# Three spectral lines, one orbital? Photon statistics of a 1550 nm laser beam

## Question

The beam of an InGaAsP diode laser, of wavelength $\lambda$ = 1550 nm and power $P$ = 1 mW, falls on a photon counter that is read out in windows of length $T$ = 1 ns. I model the light in one window as follows.

- It occupies three modes, $k=1,2,3$, with frequencies $\nu_k=c/\lambda+(k-2)\,\Delta\nu$. The assumed line spacing is $\Delta\nu$ = 100 GHz.
- A photon in mode $k$ has energy $h\nu_k$, and that mode carries a fraction $f_k$ of the mean power. I assume $f_1=f_3$ = 0.1 and $f_2$ = 0.8.
- The counter is assumed ideal: it registers every photon and records its mode.
- The state is assumed to be the multimode coherent state below, with real positive amplitudes $z_k$.

$$|z\rangle=\exp\Big[\sum_k\Big(z_k a_k^\dagger-\tfrac12|z_k|^2\Big)\Big]|0\rangle .$$

I would like to derive and evaluate four things.

1. What are the amplitudes $z_k$ for this beam?
2. How is the total count $N$ distributed, and how probable is a reading of $N$ = 7.8 × 10⁶?
3. What is the $N$-photon component of the state? Three lines suggest three independent streams of photons, so how can all $N$ photons be in a single orbital?
4. What is the squared overlap of $|z\rangle$ with the state obtained by (A) advancing the phase of every amplitude by $\theta$ = 0.0005 rad, (B) raising the power of every line by the fraction $\varepsilon$ = 0.05 %, or (C) advancing the phase of the central amplitude by $\theta$ while leaving the other two unchanged?

## Answer

The two descriptions in your third question refer to different ensembles. Over all windows, the three lines have independent Poisson counts. Among the windows with a given total $N$, the photons share one orbital and the line counts are multinomial. Both statements follow from one expansion of $|z\rangle$. All numbers below are results of your model, with its assumed spectrum, state and counter.

### Conventions

Take a finite set of orthonormal boson modes and a normalised vacuum, with

$$[a_k,a_l^\dagger]=\delta_{kl},\qquad [a_k,a_l]=0,\qquad a_k|0\rangle=0 .$$

The number operators are $\hat n_k=a_k^\dagger a_k$ and $\hat N=\sum_k\hat n_k$. The amplitudes are dimensionless, and the derivation allows them to be complex. For two lists of amplitudes write

$$w^\dagger z=\sum_k w_k^*z_k,\qquad |z|^2=z^\dagger z .$$

For the beam, choose the mode functions $u_k(t)=T^{-1/2}e^{-2\pi i\nu_k t}$ on $0\le t\le T$. Their scalar products are

$$\int_0^T u_k^*u_l\,dt=\frac1T\int_0^T e^{2\pi i(\nu_k-\nu_l)t}\,dt .$$

Here $T\,\Delta\nu$ = 100 is an integer. For $k\ne l$ the integrand therefore runs through a whole number of periods and the integral vanishes, while for $k=l$ it equals 1. The three modes are orthonormal, as required.

### The eigenvalue equation and the overlap

Put $A^\dagger=\sum_k z_ka_k^\dagger$, so that $|z\rangle=e^{-|z|^2/2}e^{A^\dagger}|0\rangle$. The commutator $[a_k,A^\dagger]=z_k$ is a number. Moving $a_k$ through $N$ factors of $A^\dagger$ thus produces $N$ equal terms:

$$a_k(A^\dagger)^N|0\rangle=Nz_k(A^\dagger)^{N-1}|0\rangle . \tag{1}$$

Divide by $N!$ and sum over $N$. The right side reproduces the exponential series, multiplied by $z_k$, which gives

$$a_k|z\rangle=z_k|z\rangle . \tag{2}$$

For a second coherent state, the bra is $\langle w|=e^{-|w|^2/2}\langle0|\exp\big(\sum_kw_k^*a_k\big)$. When this exponential acts on $|z\rangle$, equation (2) replaces each $a_k$ by $z_k$. Since $\langle0|a_k^\dagger=0$, the remaining factor is $\langle0|z\rangle=e^{-|z|^2/2}$. Hence

$$\langle w|z\rangle=\exp\Big(w^\dagger z-\tfrac12|w|^2-\tfrac12|z|^2\Big). \tag{3}$$

Setting $w=z$ shows that the state is normalised. The squared modulus of (3) has the exponent $2\,\mathrm{Re}(w^\dagger z)-|w|^2-|z|^2$, which equals $-|z-w|^2$. Therefore

$$\boxed{|\langle w|z\rangle|^2=e^{-D},\qquad D=\sum_k|z_k-w_k|^2 .} \tag{4}$$

By the Born rule, this is the probability that light prepared in $|z\rangle$ passes a projective test for $|w\rangle$.

### 1. The amplitudes of the beam

Equation (2) and its adjoint give the mean occupation $\bar n_k=\langle z|a_k^\dagger a_k|z\rangle=|z_k|^2$. The mean energy of mode $k$ in one window is then $h\nu_k|z_k|^2$, and by your premise it equals $f_kPT$. For real positive amplitudes,

$$\bar n_k=\frac{f_kPT}{h\nu_k},\qquad z_k=\sqrt{\bar n_k}. \tag{5}$$

The mean energy per window is

$PT$ = (0.00100 W)(1.00 × 10⁻⁹ s) = 1.00 × 10⁻¹² J.

For the central line,

$\nu_2=c/\lambda$ = (2.998 × 10⁸ m/s)/(1.550 × 10⁻⁶ m) = 193.4 THz,

$h\nu_2$ = (6.626 × 10⁻³⁴ J s)(1.934 × 10¹⁴ s⁻¹) = 1.282 × 10⁻¹⁹ J,

$\bar n_2$ = 0.8 × (1.00 × 10⁻¹² J)/(1.282 × 10⁻¹⁹ J) = 6.242 × 10⁶.

The joules cancel, leaving a pure number. The same steps for the side lines complete the table.

| $k$ | $\nu_k$ (THz) | $h\nu_k$ (J) | $\bar n_k$ | $z_k$ |
|---|---|---|---|---|
| 1 | 193.31 | 1.2809 × 10⁻¹⁹ | 7.807 × 10⁵ | 883.6 |
| 2 | 193.41 | 1.2816 × 10⁻¹⁹ | 6.242 × 10⁶ | 2498 |
| 3 | 193.51 | 1.2822 × 10⁻¹⁹ | 7.799 × 10⁵ | 883.1 |

### 2. The total count

For $z\ne0$, define a unit vector $\varphi$ and the operator that creates a photon in it:

$$\varphi_k=\frac{z_k}{|z|},\qquad b^\dagger=\sum_k\varphi_ka_k^\dagger=\frac{A^\dagger}{|z|}.$$

Because $[b,b^\dagger]=\sum_k|\varphi_k|^2=1$, this is a boson creation operator, and the states

$$|N;\varphi\rangle=\frac{(b^\dagger)^N}{\sqrt{N!}}\,|0\rangle$$

are orthonormal. The commutator $[\hat N,b^\dagger]=b^\dagger$ shows that each is an eigenstate of $\hat N$ with eigenvalue $N$. Expanding $e^{A^\dagger}=e^{|z|b^\dagger}$ gives

$$|z\rangle=e^{-|z|^2/2}\sum_{N=0}^\infty\frac{|z|^N}{\sqrt{N!}}\,|N;\varphi\rangle . \tag{6}$$

The probability of counting $N$ photons is the square of the coefficient:

$$\boxed{\Pr(N)=e^{-\bar n}\,\frac{\bar n^N}{N!},\qquad \bar n=\sum_k|z_k|^2 .} \tag{7}$$

This is a Poisson distribution. Its generating function is $G(s)=\sum_N\Pr(N)s^N=e^{\bar n(s-1)}$, so $\langle N\rangle=G'(1)=\bar n$ and $\langle N(N-1)\rangle=G''(1)=\bar n^2$. The variance is

$$\operatorname{Var}N=\bar n^2+\bar n-\bar n^2=\bar n . \tag{8}$$

Adding the three occupations gives a mean and variance of $\bar n$ = **7.803 × 10⁶**. The standard deviation is $\sigma=\sqrt{\bar n}$ = **2793 photons**, and the relative fluctuation is $\sigma/\bar n$ = 3.58 × 10⁻⁴. If the power is estimated from a single window as $PN/\bar n$, that estimate has the standard deviation

$P/\sqrt{\bar n}$ = (1 mW)/2793 = 358 nW.

To evaluate (7) at the given reading, use Stirling's formula in the form $N!=\sqrt{2\pi N}\,(N/e)^Ne^{r_N}$, where $0<r_N<1/(12N)$ for $N\ge1$:

$$\Pr(N)=\frac{1}{\sqrt{2\pi N}}\exp\Big(N-\bar n+N\ln\frac{\bar n}{N}-r_N\Big).$$

For $N$ = 7.8 × 10⁶, the remainder $r_N$ is below 1.07 × 10⁻⁸, and we drop it. This reading lies 1.03 standard deviations below the mean and has probability **8.39 × 10⁻⁵**.

### 3. The component with N photons

Equation (6) identifies the normalised $N$-photon component as $|N;\varphi\rangle$. Dividing (1) by $|z|^N\sqrt{N!}$ gives

$$a_k|N;\varphi\rangle=\sqrt N\,\varphi_k\,|N-1;\varphi\rangle . \tag{9}$$

Apply this $N$ times to obtain the symmetric wavefunction in the mode basis:

$$\Psi(k_1,\dots,k_N)\equiv\frac{\langle0|a_{k_1}\cdots a_{k_N}|N;\varphi\rangle}{\sqrt{N!}}=\varphi_{k_1}\varphi_{k_2}\cdots\varphi_{k_N}. \tag{10}$$

The wavefunction is a product of $N$ copies of one function. **All $N$ photons occupy the orbital $\varphi=z/|z|$**, and this orbital is the same for every $N\ge1$. For your beam it is

$\varphi(t)$ = 0.3163 $u_1(t)$ + 0.8944 $u_2(t)$ + 0.3161 $u_3(t)$.

Each photon is in a superposition of the three frequencies. It is found in line $k$ with probability $p_k=|\varphi_k|^2=\bar n_k/\bar n$, which gives $p_1$ = 0.10005, $p_2$ = 0.80000 and $p_3$ = 0.09995.

To find the joint distribution of the line counts $m_k$, expand $(b^\dagger)^N$ by the multinomial theorem. Each factor $(a_k^\dagger)^{m_k}$ acting on the vacuum contributes $\sqrt{m_k!}$ times a normalised number state. Squaring the resulting coefficients gives

$$\Pr(\{m_k\}\mid N)=N!\prod_k\frac{p_k^{m_k}}{m_k!},\qquad \sum_km_k=N . \tag{11}$$

Now multiply (11) by (7). The factors $N!$ cancel, and $\bar n^N$ splits into $\prod_k\bar n^{m_k}$, so the distribution over all windows is

$$\Pr(\{m_k\})=\prod_ke^{-\bar n_k}\frac{\bar n_k^{m_k}}{m_k!}. \tag{12}$$

This product of Poisson distributions describes your three independent streams.

The covariances show how the two ensembles differ. Using (9) once and twice gives $\langle a_k^\dagger a_k\rangle=Np_k$ and $\langle a_k^\dagger a_l^\dagger a_la_k\rangle=N(N-1)p_kp_l$ in the state $|N;\varphi\rangle$. Since $\hat n_k\hat n_l=a_k^\dagger a_l^\dagger a_la_k+\delta_{kl}\hat n_k$,

$$\operatorname{Cov}(m_k,m_l\mid N)=N\,(p_k\delta_{kl}-p_kp_l). \tag{13}$$

At fixed $N$, different lines are anticorrelated. When $N$ fluctuates, the conditional means $Np_k$ move together and add a positive term. The law of total covariance gives

$$\operatorname{Cov}(m_k,m_l)=\bar n\,(p_k\delta_{kl}-p_kp_l)+p_kp_l\operatorname{Var}N=\bar n_k\,\delta_{kl}.$$

The cross terms cancel because the variance of $N$ equals its mean. For the beam:

| Quantity | All windows | Windows with $N$ = 7.8 × 10⁶ |
|---|---|---|
| Standard deviation of $m_1$ (photons) | 884 | 838 |
| Standard deviation of $m_2$ (photons) | 2498 | 1117 |
| Correlation coefficient of $m_1$ and $m_2$ | 0 | −0.667 |
| Standard deviation of the total (photons) | 2793 | 0 |

### 4. The three overlaps

In case A, $w_k=e^{i\theta}z_k$. In case B, $w_k=\sqrt{1+\varepsilon}\,z_k$, because by (5) the amplitude scales as the square root of the power. In case C, $w_2=e^{i\theta}z_2$ and the other amplitudes are unchanged. With $|1-e^{i\theta}|^2=4\sin^2(\theta/2)$, equation (4) gives

$$D_A=4\bar n\sin^2\frac\theta2,\qquad D_B=\bar n\big(\sqrt{1+\varepsilon}-1\big)^2,\qquad D_C=4\bar n_2\sin^2\frac\theta2 .$$

We can also compare the components at fixed $N$. Let $\chi=w/|w|$ be the orbital of the second state. Applying $\sum_k\chi_k^*a_k$ to $|N;\varphi\rangle$ a total of $N$ times, with (9) at each step, gives

$$\langle N;\chi|N;\varphi\rangle=(\chi^\dagger\varphi)^N . \tag{14}$$

The orbital overlap $\chi^\dagger\varphi$ is $e^{-i\theta}$ in case A, 1 in case B, and $1-p_2+p_2e^{-i\theta}$ in case C. The squared modulus of (14) is therefore 1 in the first two cases, and in the third it is

$$\Big[1-4p_2(1-p_2)\sin^2\frac\theta2\Big]^N .$$

| Change | $D$ | Squared overlap of the coherent states | Squared overlap at $N$ = 7.8 × 10⁶ |
|---|---|---|---|
| A: common phase | 1.95 | **0.142** | 1 |
| B: power | 0.488 | **0.614** | 1 |
| C: phase of the central line | 1.56 | **0.210** | 0.732 |

The last two columns are connected by (6) and (14). With $\Pr_w$ and $\Pr_z$ denoting the count distributions of the two states,

$$\langle w|z\rangle=\sum_{N=0}^\infty\sqrt{\Pr\nolimits_w(N)\Pr\nolimits_z(N)}\;(\chi^\dagger\varphi)^N ,$$

and summing this exponential series returns (3).

In case B the orbital is unchanged, so the loss of overlap comes from the Poisson weights. Their mean moves by $\varepsilon\bar n$ = 3901 photons, or 1.40 standard deviations. In case C the weights are unchanged, but the relative phases within the orbital change, which reduces the overlap even at fixed $N$.

In case A the weights are unchanged and each component acquires a phase factor, so that

$$\langle w|z\rangle=\sum_N\Pr(N)\,e^{-iN\theta}=\exp\big[\bar n(e^{-i\theta}-1)\big].$$

Here the overlap falls because different values of $N$ contribute with different phases. Its square reaches $1/e$ when $D_A=1$, which first happens at

$$\theta_e=2\arcsin\frac{1}{2\sqrt{\bar n}} .$$

For the model beam of 1 mW counted over 1 ns, this common phase shift is $\theta_e$ = **3.58 × 10⁻⁴ rad**.

The squared overlap in cases A and C is plotted against $\theta$, both for the coherent states with $\bar n$ = 7.803 × 10⁶ and for their components with $N$ = 7.8 × 10⁶. A common phase (A) leaves it equal to 1 at fixed $N$, yet brings it down to $1/e$ at $\theta_e$ for the coherent states. A phase on the central line alone (C) changes the orbital, so the squared overlap falls even at fixed $N$, though more slowly than for the coherent states.

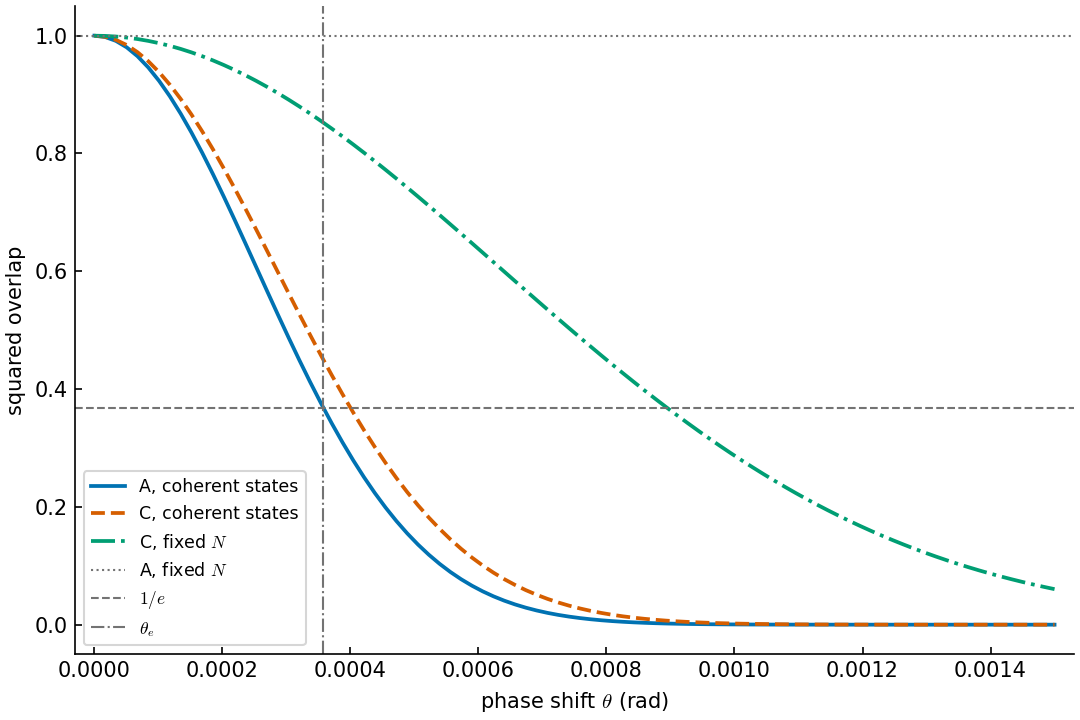

